# Solution key: DF formation from D₂ in dilute F₂/N₂

**Question.** At time $t=0$, an F₂/N₂ mixture containing a trace of D₂ and no free atoms is brought to 500 K at 1 atm. It holds 1 % F₂. At $t=$ 10 ms an analyser reads 0.001 % D₂. Find $d[\mathrm{DF}]/dt$ at that moment.

**Model.** M is any gas particle, and wall losses are left out.

| Step | Rate of events | Assumed coefficient |
|---|---|---|
| F₂ + M → 2F + M | $k_i[\mathrm{F_2}][\mathrm M]$ | 4 × 10⁻²⁵ cm³/s |
| F + D₂ → DF + D | $k_1[\mathrm F][\mathrm{D_2}]$ | 3 × 10⁻¹¹ cm³/s |
| D + F₂ → DF + F | $k_2[\mathrm D][\mathrm{F_2}]$ | 5 × 10⁻¹² cm³/s |
| F + F + M → F₂ + M | $k_t[\mathrm F]^2[\mathrm M]$ | 10⁻³³ cm⁶/s |

The ideal-gas law gives $[\mathrm M]=p/k_BT=$ 1.47 × 10¹⁹ cm⁻³.

## Attempt (wrong)

1. Initiation balances termination: $k_i[\mathrm{F_2}][\mathrm M]=k_t[\mathrm F]^2[\mathrm M]$.
2. Hence $[\mathrm F]=F_s=(k_i[\mathrm{F_2}]/k_t)^{1/2}=$ 7.66 × 10¹² cm⁻³.
3. Each cycle makes two DF, so $d[\mathrm{DF}]/dt=2k_1[\mathrm{D_2}]F_s=$ 6.75 × 10¹⁶ cm⁻³ s⁻¹. **Wrong answer.**

## Symptom

Propagation swaps F for D and back, so initiation is the sole source of additional atoms. By time $t$ it has released at most $2k_i[\mathrm{F_2}][\mathrm M]t=$ 1.72 × 10¹⁰ cm⁻³. The attempt needs 445 times as many.

## Faulty line

Line 1 sets the net production of atoms to zero before the atoms have accumulated.

## Mended derivation

The atom balances are

$$\frac{d[\mathrm F]}{dt}=2k_i[\mathrm{F_2}][\mathrm M]-2k_t[\mathrm F]^2[\mathrm M]-k_1[\mathrm F][\mathrm{D_2}]+k_2[\mathrm D][\mathrm{F_2}],$$

$$\frac{d[\mathrm D]}{dt}=k_1[\mathrm F][\mathrm{D_2}]-k_2[\mathrm D][\mathrm{F_2}].$$

D relaxes within $1/(k_2[\mathrm{F_2}])=$ 1.36 µs, much less than $t$. It therefore follows F, with $[\mathrm D]/[\mathrm F]=k_1[\mathrm{D_2}]/(k_2[\mathrm{F_2}])=$ 0.00600. Adding the balances and dropping $[\mathrm D]$ beside $[\mathrm F]$ gives

$$\frac{d[\mathrm F]}{dt}=2[\mathrm M]\left(k_i[\mathrm{F_2}]-k_t[\mathrm F]^2\right).$$

F₂ is in large excess over D₂, so $[\mathrm{F_2}]$ and $[\mathrm M]$ are taken as constant. With $[\mathrm F]=0$ at $t=0$,

$$[\mathrm F]=F_s\tanh\frac{t}{\tau},\qquad \tau=\frac{1}{2[\mathrm M]\sqrt{k_ik_t[\mathrm{F_2}]}}.$$

Both propagation steps run at the rate $k_1[\mathrm F][\mathrm{D_2}]$, so

$$\boxed{\frac{d[\mathrm{DF}]}{dt}=2k_1[\mathrm{D_2}]\left(\frac{k_i[\mathrm{F_2}]}{k_t}\right)^{1/2}\tanh\frac{t}{\tau}}$$

Here $\tau=$ 4.45 s, and the rate is **1.52 × 10¹⁴ cm⁻³ s⁻¹**.

## Size of the error

The attempt is too high by the factor $\coth(t/\tau)=$ 445.

For $t\ll\tau$ the rate is $4k_1k_i[\mathrm{D_2}][\mathrm{F_2}][\mathrm M]t$, which is proportional to $[\mathrm M]$. For $t\gg\tau$ the hyperbolic tangent tends to 1, leaving the quasi-steady rate $2k_1[\mathrm{D_2}](k_i[\mathrm{F_2}]/k_t)^{1/2}$, independent of $[\mathrm M]$.

The full rate follows the line of linear growth until $t$ nears $\tau$, then bends over to the quasi-steady rate. Here $d[\mathrm{DF}]/dt$ is plotted against time at 500 K and 1 atm, with F₂ held at 1 % and D₂ at 0.001 %. At the analyser reading, $t=$ 10 ms, the full result still lies on the linear limit, far below the quasi-steady rate.

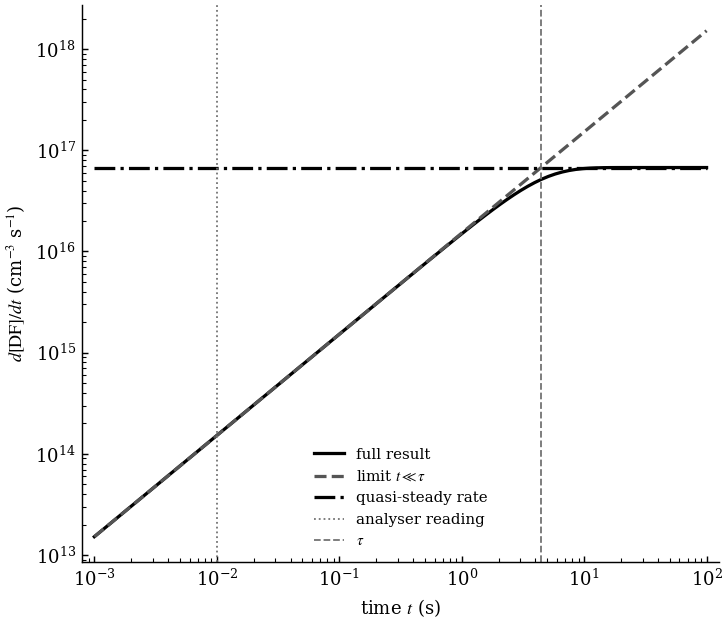

That limit needs D₂ to last. Without replenishment, $d[\mathrm{D_2}]/dt=-k_1[\mathrm F][\mathrm{D_2}]$ gives

$$[\mathrm{D_2}]=[\mathrm{D_2}]_0\left(\cosh\frac{t}{\tau}\right)^{-k_1/(2k_t[\mathrm M])}.$$

In this model half the D₂ is gone after 0.164 s, when $[\mathrm F]$ is 3.68 % of $F_s$. The quasi-steady rate thus requires D₂ and F₂ to be replenished until $t\gg\tau$.